# Metal-atom delivery from a monomer-dimer vapour

## Result

A carrier gas leaves a precursor source saturated with a vapour of monomers M, each with one metal atom, and dimers M₂, each with two. Let the partial pressures be $p_1$ and $p_2$, with

$$p_2=Kp_1^2,\qquad p=p_1+p_2 .$$

Then the monomer pressure is

$$p_1=\frac{\sqrt{1+4Kp}-1}{2K},$$

and a molar carrier flow $F_c$ through a source at total pressure $P$ delivers the molar metal-atom flow

$$F_M=F_c\,\frac{2p-p_1}{P-p}.$$

At the same $p$, $P$ and $F_c$, a vapour counted wholly as monomer would give $F_{\rm mono}=F_c\,p/(P-p)$. For every finite $K>0$,

$$F_{\rm mono}<F_M<2F_{\rm mono}.$$

With $s=\sqrt{1+4Kp}$, the ratio of the two flows has the compact form

$$g=\frac{F_M}{F_{\rm mono}}=\frac{2s}{1+s}.$$

In the nearly monomeric limit, $Kp\to0$, this ratio tends to 1 as $g=1+Kp-2(Kp)^2+\dots$

## Premises and conventions

1. The gas phase is ideal and contains carrier, M and M₂. The carrier neither reacts with the precursor nor dissolves in it.
2. The reaction 2M ⇌ M₂ is at equilibrium at the source temperature. The constant $K=p_2/p_1^2$ is positive and has the unit of an inverse pressure. If $K^\circ$ is the dimensionless equilibrium constant for the standard pressure $p^\circ$, then $K=K^\circ/p^\circ$.
3. The outlet gas is saturated. The symbol $p$ denotes the total vapour pressure of the precursor, monomer and dimer together, at the source temperature.
4. The symbol $P$ denotes the total pressure in the gas space of the source, upstream of any throttling valve, and $P>p>0$.
5. The source runs in a steady state. The entering carrier contains no precursor, and the outlet gas is uniformly mixed, with all species moving at the same mean velocity.

Flows are in moles per unit time. $F_M$ counts metal atoms, so one mole of dimer contributes two moles to it.

## Derivation

### Step 1: the monomer pressure

Inserting $p_2=Kp_1^2$ into $p=p_1+p_2$ gives

$$Kp_1^2+p_1-p=0 .$$

The roots of this quadratic have the product $-p/K$, which is negative. One root is therefore positive and the other negative. A partial pressure cannot be negative, so the positive root applies:

$$p_1=\frac{-1+\sqrt{1+4Kp}}{2K}.$$

Multiplying numerator and denominator by $\sqrt{1+4Kp}+1$ turns the numerator into $4Kp$. Hence

$$p_1=\frac{2p}{1+\sqrt{1+4Kp}}=\frac{2p}{1+s}.$$

This second form avoids the difference of two nearly equal numbers at small $Kp$, and it gives $p_1\to p$ directly when $K\to0$.

### Step 2: metal atoms in the vapour

In an ideal gas at one temperature, the amount of each species per unit volume is proportional to its partial pressure. The metal-atom content is thus proportional to

$$p_1+2p_2=p_1+2(p-p_1)=2p-p_1 .$$

The same quantity can be written as $p+p_2$: each dimer counts once as a molecule in $p$ and once more for its second metal atom.

### Step 3: from pressures to flows

By premise 5, the species flows at the outlet are in the ratio of their amounts per unit volume, and hence of their partial pressures. The carrier has the partial pressure $P-p$. Since it is neither consumed nor stored in the steady state, its outlet flow equals its inlet flow $F_c$. Therefore

$$F_1=F_c\,\frac{p_1}{P-p},\qquad F_2=F_c\,\frac{p_2}{P-p},$$

where $F_1$ and $F_2$ are the molar flows of monomer and dimer. Counting atoms gives

$$F_M=F_1+2F_2=F_c\,\frac{p_1+2p_2}{P-p}=F_c\,\frac{2p-p_1}{P-p}.$$

The denominator contains $p$, the pressure of all precursor molecules, because the carrier's share is what remains after both species have taken theirs. The numerator counts atoms, whereas the denominator follows from a count of molecules.

### Step 4: the bounds

Dividing $F_M$ by $F_{\rm mono}=F_c\,p/(P-p)$ gives

$$g=\frac{2p-p_1}{p}=1+\frac{p_2}{p}.$$

For finite $K>0$ and $p>0$, both $p_1$ and $p_2$ are positive. Since they add up to $p$, it follows that $0<p_2/p<1$, and hence $1<g<2$. The excess $g-1$ is the mole fraction of dimer within the precursor vapour, with the carrier left out of the count.

Inserting $p_1/p=2/(1+s)$ from Step 1 gives

$$g=2-\frac{2}{1+s}=\frac{2s}{1+s}.$$

This function rises with $s$, since $dg/ds=2/(1+s)^2>0$. It tends to 1 for $Kp\to0$, where $s\to1$, and to 2 for $Kp\to\infty$, where $s\to\infty$.

The plot below shows $g$ against $Kp$ on a logarithmic axis, with the two bounds as horizontal lines; at equal $p$, $P$ and $F_c$ in both flows, the ratio depends on $Kp$ alone. The upper bound is approached much more slowly than the lower one: at $Kp=$ 0.01 the ratio exceeds 1 by only 0.0098, whereas at $Kp=$ 100 it is still 0.095 below 2.

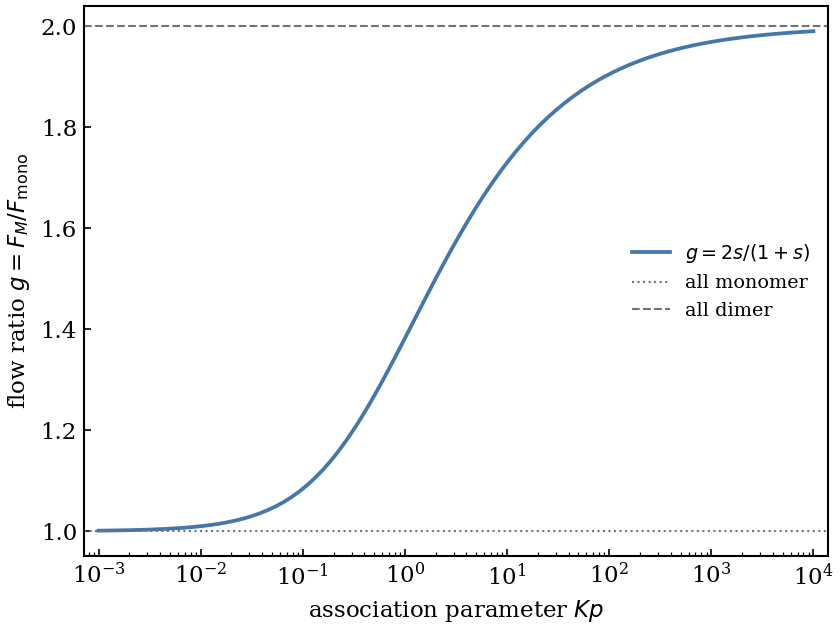

## The nearly monomeric limit

Write $x=Kp$ and $u=p_1/p$. Dividing the quadratic of Step 1 by $p$ gives

$$u=1-xu^2,\qquad g-1=1-u=xu^2 .$$

For $x>0$ the fraction $u$ lies between 0 and 1, so $g-1<x$. The first relation then also gives $u>1-x$. If $x<1$, squaring this inequality between positive numbers yields $u^2>(1-x)^2>1-2x$. If $x\ge1$, then $1-2x$ is negative and $u^2>1-2x$ holds as well. Multiplication by $x$ gives

$$x-2x^2<g-1<x .$$

The estimate $g\approx1+Kp$ is therefore too high, by less than $2(Kp)^2$.

The second-order coefficient follows by iteration. To first order $u=1-x$, so $u^2=1-2x$ to that order, and

$$g-1=xu^2=x-2x^2+O(x^3).$$

## Consequences

### Changes downstream

If the gas is later diluted, heated or expanded, the ratio of dimer to monomer may change. Each dissociation M₂ → 2M raises the number of molecules by one and leaves the number of metal atoms unchanged; association does the reverse. As long as no precursor condenses, deposits or leaks out, the flow $F_M$ set at the source is also the metal-atom flow at the end of the line. The molecular flow $F_1+F_2$ has no such conservation law.

### Carrier setting for a required metal flow

Solving $F_M=gF_c\,p/(P-p)$ for the carrier flow gives

$$F_c=\frac{F_M}{g}\,\frac{P-p}{p}.$$

A setting computed with every molecule counted as monomer is too large by the factor $g$.

### Sensitivity to the constants

At fixed $p$, $P$ and $F_c$, the constant $K$ acts through $g$ alone. From $s^2=1+4x$ follow $ds/dx=2/s$ and $x=(s^2-1)/4$. Since $d\ln g/ds=1/[s(1+s)]$,

$$\frac{\partial\ln F_M}{\partial\ln K}=x\,\frac{2}{s}\,\frac{1}{s(1+s)}=\frac{s-1}{2s^2}.$$

The derivative of the right side with respect to $s$ is $(2-s)/(2s^3)$. It changes from positive to negative at $s=2$, that is, at $Kp=3/4$, where the sensitivity has its maximum of $1/8$. A small relative error in $K$ thus enters the metal flow reduced at least eightfold, to first order.

For an error in $p$ at fixed $K$, $P$ and $F_c$, the factor $p/(P-p)$ contributes $P/(P-p)$, and $g$ contributes the same term as before:

$$\frac{\partial\ln F_M}{\partial\ln p}=\frac{P}{P-p}+\frac{s-1}{2s^2}.$$

### Finding the association constant

If $F_M$ is measured by collecting the metal, and $F_c$, $p$ and $P$ are known, then $g=F_M(P-p)/(F_c\,p)$ is known too. Since $u=2-g$ and $g-1=xu^2$,

$$K=\frac{1}{p}\,\frac{g-1}{(2-g)^2},\qquad 1<g<2 .$$

## Numerical illustration: a trimethylgallium source at 0 °C

The monomer is Ga(CH₃)₃ with one gallium atom, and the dimer is Ga₂(CH₃)₆ with two. The source is treated as a model: its total vapour pressure at 0 °C is assumed to be $p=$ 9000 Pa, and its association constant is assumed to be $K=$ 10⁻⁶ Pa⁻¹. The results below belong to this model and are not measured properties of trimethylgallium. The operating conditions are $P=$ 100000 Pa and $F_c=$ 10⁻⁴ mol/s.

The association parameter is $Kp=$ 0.00900, and $s=$ 1.01784. The formulas then give:

| Quantity | Value |
|---|---|
| Monomer pressure $p_1$ | 8920.4 Pa |
| Dimer pressure $p_2$ | 79.6 Pa |
| Flow with all vapour counted as monomer, $F_{\rm mono}$ | 9.890 × 10⁻⁶ mol/s |
| Gallium-atom flow $F_M$ | 9.978 × 10⁻⁶ mol/s |
| Ratio $g=F_M/F_{\rm mono}$ | 1.00884 |
| First-order estimate $1+Kp$ | 1.00900 |

The dimer adds 0.884 percent to the gallium flow, which is less than one part in a hundred. The first-order estimate lies above $g$ by 1.6 × 10⁻⁴, within the derived bound $2(Kp)^2=$ 1.62 × 10⁻⁴. With these assumed constants, the source operates close to the lower bound $F_M=F_{\rm mono}$.